Dear colleague,

The Henry constant of CO$_2$ in your all-silica zeolite film is an average of a Boltzmann factor over the empty framework. This follows from Widom's test-particle theorem, which I derive twice, from a ratio of partition functions and from a balance of forces. I then set out what each route assumes, and apply the theorem to a model of a porous silica dielectric exposed to CO$_2$ as a process gas.

\section*{Conventions and statement}

Take identical, rigid, classical molecules in equilibrium at temperature $T$, with $\beta=1/k_BT$, in a vessel that holds the film and the gas. The pose $x=(\mathbf r,\omega)$ of a molecule comprises its position and orientation. I normalise $\int d\omega=1$, so that $\int_V dx=V$ for a region of volume $V$. For molecules of mass $M$ I write $\Lambda^3=(2\pi\hbar^2\beta/M)^{3/2}/z_{\rm int}$, where the internal partition function $z_{\rm int}$ includes rotation and is taken to be independent of the pose.

The framework is rigid. It acts through a potential $\phi(x)$ that is independent of temperature and vanishes in the gas. The energy of $N$ molecules is $U_N=\sum_i\phi(x_i)+W_N$, where the mutual interaction $W_N$ is symmetric in the molecules and has a finite range. One more molecule at $x$ changes the energy by
\begin{equation}
\Psi=U_{N+1}-U_N=\phi(x)+\Phi(x),\qquad \Phi=W_{N+1}-W_N .
\end{equation}
Let $\rho(x)$ be the density and $\mu$ the chemical potential when the vessel holds $N+1$ molecules. Choose a region $V$, such as the film, with mean density $\bar\rho$. Define the relative density $s$ and the excess chemical potential of that region by
\begin{equation}\label{def}
s(x)=\frac{\rho(x)}{\bar\rho},\qquad \beta\mu=\ln(\bar\rho\Lambda^3)+\beta\mu_{\rm ex}.
\end{equation}

There are two kinds of average. In the insertion average $\langle\cdot\rangle_{N,x}$, the $N$ molecules are in equilibrium among themselves and do not feel the test molecule at $x$. In the removal average $\langle\cdot\rangle_{N+1,x}$, the molecule at $x$ is real and the others have adjusted to it. When the index $x$ is dropped, the pose is averaged over $V$ as well: uniformly for insertion, and with the weight $s(x)$ for removal.

The theorem has three parts:
\begin{equation}\label{local}
\rho(x)\Lambda^3=e^{\beta\mu-\beta\phi(x)}\,\langle e^{-\beta\Phi}\rangle_{N,x},
\end{equation}
\begin{equation}\label{widom}
\beta\mu_{\rm ex}=-\ln\langle e^{-\beta\Psi}\rangle_N=\ln\langle e^{+\beta\Psi}\rangle_{N+1},
\end{equation}
\begin{equation}\label{bounds}
\langle\Psi\rangle_{N+1}\le\mu_{\rm ex}\le\langle\Psi\rangle_N .
\end{equation}
The last equality in (\ref{widom}) requires that a random insertion have finite energy with probability one. In a fluid without external field, $\Psi$ reduces to $\Phi$.

\section*{First route: a ratio of partition functions}

The canonical partition function is
\begin{equation}
Q_N=\frac{Z_N}{N!\,\Lambda^{3N}},\qquad Z_N=\int dx_1\cdots dx_N\,e^{-\beta U_N},
\end{equation}
with the integrals taken over the vessel. Define $\mu$ as the change in Helmholtz free energy on adding one molecule, $\mu=-k_BT\ln(Q_{N+1}/Q_N)$. Then
\begin{equation}\label{ratio}
e^{\beta\mu}=(N+1)\,\Lambda^3\,\frac{Z_N}{Z_{N+1}} .
\end{equation}
Any of the $N+1$ molecules can be the one at $x$, so the density is
\begin{equation}
\rho(x)=\frac{N+1}{Z_{N+1}}\,e^{-\beta\phi(x)}\int dx_1\cdots dx_N\,e^{-\beta U_N}\,e^{-\beta\Phi(x)} .
\end{equation}
The integral equals $Z_N\langle e^{-\beta\Phi}\rangle_{N,x}$. Eliminating $(N+1)Z_N/Z_{N+1}$ with (\ref{ratio}) gives (\ref{local}). The uniform average of (\ref{local}) over $V$ is
\begin{equation}\label{mean}
\bar\rho\Lambda^3=e^{\beta\mu}\langle e^{-\beta\Psi}\rangle_N ,
\end{equation}
and comparison with (\ref{def}) gives the first equality in (\ref{widom}).

For the second equality, regard both averages as probability densities on the same space of $N+1$ poses, the last of which lies in $V$. The insertion density is $\mathcal P_N=e^{-\beta U_N}/(VZ_N)$. The removal density is proportional to $e^{-\beta U_N-\beta\Psi}$, and the first equality supplies its normalisation:
\begin{equation}\label{reweight}
\mathcal P_{N+1}=e^{-\beta(\Psi-\mu_{\rm ex})}\,\mathcal P_N .
\end{equation}
Multiply by $e^{\beta\Psi}$ and integrate over the configurations in which $\Psi$ is finite. These carry the whole weight of $\mathcal P_{N+1}$ and a fraction $\chi$ of the weight of $\mathcal P_N$, so
\begin{equation}\label{chi}
\langle e^{\beta\Psi}\rangle_{N+1}=\chi\,e^{\beta\mu_{\rm ex}} .
\end{equation}
For $\chi=1$ this completes (\ref{widom}).

Jensen's inequality states that $\langle e^{y}\rangle\ge e^{\langle y\rangle}$ for a random variable $y$ with a mean. Taking $y=-\beta\Psi$ in the insertion average gives $\mu_{\rm ex}\le\langle\Psi\rangle_N$. Taking $y=\beta\Psi$ in (\ref{chi}) gives $\langle\Psi\rangle_{N+1}\le\mu_{\rm ex}+k_BT\ln\chi\le\mu_{\rm ex}$. These are the bounds (\ref{bounds}); for $\chi<1$ the upper one is infinite.

\section*{Second route: force balance and reversible work}

Here I use neither $Q_N$ nor (\ref{ratio}). I take $\phi$ and $\Phi$ to be bounded and differentiable, and the vessel to be connected.

Consider the molecules near the pose $x$. Their momenta are Maxwellian and independent of the configuration, so they carry a kinetic stress $\rho k_BT$ along each translation and rotation. In a fluid at rest the gradient of this stress balances the force density:
\begin{equation}\label{force}
k_BT\,\nabla\rho(x)=\rho(x)\,\mathbf f(x).
\end{equation}
The gradient includes rotations, and $\mathbf f$ is the mean force, torque included, that the framework and the other molecules exert on a molecule at $x$.

To find $\mathbf f$, clamp one molecule at $x$ and scale its interaction with the others to $\lambda\Phi$, with $0\le\lambda\le1$. Let the others equilibrate at each $\lambda$, and call $m(\lambda)$ their mean value of $\Phi$. Raising the coupling by $d\lambda$ takes the work $m\,d\lambda$, so the reversible work of switching the interaction on is
\begin{equation}\label{work}
w(x)=\int_0^1 m(\lambda)\,d\lambda .
\end{equation}
Now run a cycle. Switch on at $x$, drag the molecule slowly to $x'$, switch off there, and drag it back while it feels the framework alone. By the second law a reversible isothermal cycle takes no net work:
\begin{equation}
w(x)-\int_x^{x'}\mathbf f\cdot dx-w(x')+\phi(x)-\phi(x')=0 .
\end{equation}
Hence $\mathbf f=-\nabla g$ with $g=\phi+w$. Equation (\ref{force}) then says that $\rho\,e^{\beta g}$ has the same value throughout the vessel.

To fix that value, join to the vessel an antechamber, wider than the range of the interaction, and raise $\phi$ inside it. In the limit of a high potential it draws no molecules from the vessel, the gas in it is ideal, and $w$ vanishes there. The chemical potential of an ideal gas in a field is $k_BT\ln(\rho\Lambda^3)+\phi$, and in equilibrium it equals the $\mu$ of the vessel. The constant is therefore $e^{\beta\mu}/\Lambda^3$, and
\begin{equation}\label{baro}
\rho(x)\Lambda^3=e^{\beta[\mu-\phi(x)-w(x)]} .
\end{equation}

It remains to evaluate $w$. At coupling $\lambda$ a configuration of the other molecules has a probability proportional to $e^{-\beta(U_N+\lambda\Phi)}$. The logarithmic derivative of this probability with respect to $\lambda$ is $-\beta\Phi$ plus a constant, and conservation of total probability makes the constant $\beta m$. The distribution $h_\lambda(E)$ of the values $E$ of $\Phi$ therefore obeys
\begin{equation}\label{flow}
\frac{\partial h_\lambda(E)}{\partial\lambda}=-\beta\,[E-m(\lambda)]\,h_\lambda(E).
\end{equation}
Integrate from $\lambda=0$ to $1$ at fixed $E$ and use (\ref{work}):
\begin{equation}
h_1(E)=e^{-\beta(E-w)}\,h_0(E).
\end{equation}
Here $h_0$ belongs to insertion and $h_1$ to removal. Each integrates to one, which gives two expressions for the work:
\begin{equation}\label{two}
e^{-\beta w}=\langle e^{-\beta\Phi}\rangle_{N,x},\qquad
e^{+\beta w}=\langle e^{+\beta\Phi}\rangle_{N+1,x}.
\end{equation}
The first, put into (\ref{baro}), is (\ref{local}), and its uniform average over $V$ is the first equality in (\ref{widom}). For the second equality, combine (\ref{baro}) with (\ref{def}) to obtain, at every pose,
\begin{equation}\label{point}
\mu_{\rm ex}=g(x)+k_BT\ln s(x).
\end{equation}
The second expression in (\ref{two}) then yields
\begin{equation}
\langle e^{\beta\Psi}\rangle_{N+1}=\frac1V\int_V s\,e^{\beta g}\,dx=e^{\beta\mu_{\rm ex}} .
\end{equation}

The bounds follow from the way the neighbours yield to the coupling. Multiplying (\ref{flow}) by $E$ and integrating gives
\begin{equation}
\frac{dm}{d\lambda}=-\beta\int (E-m)^2\,h_\lambda(E)\,dE\le0 ,
\end{equation}
so $m(1)\le w\le m(0)$. Adding $\phi$, we have $\langle\Psi\rangle_{N+1,x}\le g(x)\le\langle\Psi\rangle_{N,x}$. Now average (\ref{point}) uniformly over $V$. Since $\ln s\le s-1$ and $s$ has mean one, the logarithm contributes at most zero, and $\mu_{\rm ex}\le\langle\Psi\rangle_N$. Average it instead with the weight $s$. Since $s\ln s\ge s-1$, the logarithm contributes at least zero, and $\mu_{\rm ex}\ge\langle\Psi\rangle_{N+1}$. This establishes (\ref{bounds}) again.

\section*{What each route assumes}

Both routes assume classical motion, Boltzmann weights for configurations, a rigid host, and an internal partition function that the surroundings leave unchanged. Neither uses pairwise additivity of $W_N$ or a low density in the film.

The first route assumes the canonical partition function, with its factor $1/N!$, finite configuration integrals, and the definition of $\mu$ as a free-energy difference. It holds at finite $N$ and takes no derivative of the energy, so it admits hard cores and hard walls. For these, (\ref{local}) and the insertion formula stand, while the removal formula must be replaced by (\ref{chi}). If $\Psi$ takes just the values zero and infinity, the removal average equals one at every density, and the whole of $\beta\mu_{\rm ex}=-\ln\chi$ resides in $\chi$.

The second route assumes mechanical equilibrium with Maxwellian momenta, the second law, and a reversible path from each pose to a region of ideal gas. It takes the chemical potential of that gas as known, in place of the counting factor $1/N!$. Its bounded energies make $\chi=1$, which is why it reaches the removal formula without a correction. Where both sets of premises hold, both routes give (\ref{local}) for the same density, so their two definitions of $\mu$ agree.

The routes differ for a cage sealed by an infinite barrier. The first integrates over its interior and fills it at the common $\mu$. In the second, the force balance cannot be integrated across the barrier, and the cage keeps its own constant, set by how the sample was prepared. If such a cage is empty in your film, set $\phi=\infty$ inside it before using (\ref{local}).

\section*{The Henry constant}

Let $V$ be the film, and let the gas outside be ideal at pressure $p$, so that $e^{\beta\mu}=\beta p\Lambda^3$. As $p\to0$, the chance of finding another molecule within range of the test molecule vanishes, and $\langle e^{-\beta\Phi}\rangle_{N,x}\to1$. The averages become those for $N=0$, and (\ref{mean}) gives Henry's law, $\bar\rho=K_Hp$, with
\begin{equation}\label{henry}
K_H=\beta\,e^{-\beta\mu_{\rm ex}}=\frac{\beta}{V}\int_V e^{-\beta\phi(x)}\,dx .
\end{equation}
This $K_H$ counts all molecules in the film, per unit film volume and unit pressure. Define the isosteric heat by $q=k_BT^2(\partial\ln p/\partial T)_{\bar\rho}$. Differentiating (\ref{henry}) gives
\begin{equation}\label{heat}
q=\frac{d\ln K_H}{d\beta}=k_BT-\langle\phi\rangle_1 .
\end{equation}
In this limit $g=\phi$. Averaging (\ref{point}) with the weight $s$ and inserting (\ref{henry}) and (\ref{heat}), we find
\begin{equation}\label{test}
\ln(k_BT\,K_H)=\beta q-1-D,\qquad D=\frac1V\int_V s\ln s\,dx\ge0 .
\end{equation}
Thus $k_BD$ is the entropy a molecule loses by being distributed as $s$ instead of uniformly over positions and orientations.

For numbers, take a linear molecule in a square array of parallel channels of period $L$, with the assumed potential
\begin{equation}
\phi=-\epsilon+B\left[2-\cos\frac{2\pi X}{L}-\cos\frac{2\pi Y}{L}\right]+C\sin^2\theta .
\end{equation}
Here $X$ and $Y$ run across the channels, and $\theta$ is the angle between the molecular axis and the channel axis. I assume a depth $\epsilon=260$~meV, a corrugation $B=150$~meV and an alignment energy $C=50$~meV. The results belong to this model and are not properties of a real zeolite.

Over whole periods the integral (\ref{henry}) factorises and $L$ drops out. With $I_n$ the modified Bessel functions and $u=\cos\theta$,
\begin{equation}
k_BT\,K_H=e^{\beta\epsilon}\left[e^{-\beta B}I_0(\beta B)\right]^2G,\qquad
G=\int_0^1e^{-\beta C(1-u^2)}\,du .
\end{equation}
The insertion mean is $\langle\phi\rangle_0=-\epsilon+2B+2C/3$. An integration by parts gives $\langle u^2\rangle_1=(1-G)/(2\beta CG)$, so the removal mean is
\begin{equation}
\langle\phi\rangle_1=-\epsilon+2B\left[1-\frac{I_1(\beta B)}{I_0(\beta B)}\right]+C\left[1-\frac{1-G}{2\beta CG}\right].
\end{equation}

At $T=300$~K the model film holds 222 times the number density of the gas, and $K_H=88.8$~mol\,m$^{-3}$\,kPa$^{-1}$. The excess chemical potential is $-140$~meV. It lies between $\langle\phi\rangle_1=-209$~meV and $\langle\phi\rangle_0=73.3$~meV, as (\ref{bounds}) requires. The isosteric heat is 235~meV per molecule, or 22.7~kJ/mol, and $D=2.68$.

The plot below shows $\mu_{\rm ex}$ and its two bounds as the corrugation $B$ is varied, with $\epsilon=260$~meV, $C=50$~meV and $T=300$~K held fixed. The insertion mean rises linearly with $B$, because random insertions sample the channel walls, whereas the removal mean levels off, because a real molecule stays near a channel axis. Between them $\mu_{\rm ex}$ rises only logarithmically at large $B$, and its height above the lower bound is $k_BT\,D$.

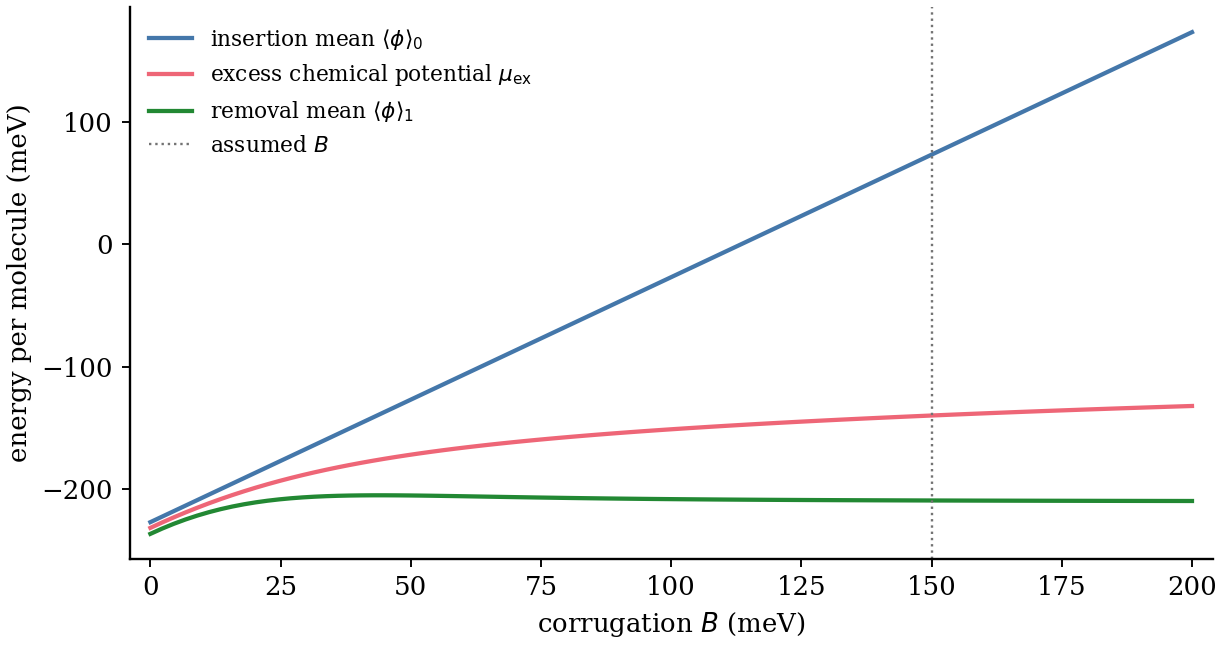

Equation (\ref{test}) does not depend on the form of $\phi$. From the initial slopes of your isotherms and their temperature dependence you obtain $K_H$ and $q$, and hence $D$. A negative $D$, that is $k_BT\,K_H>e^{\beta q-1}$, would rule out every description of your film as a rigid, temperature-independent potential holding rigid classical molecules in equilibrium.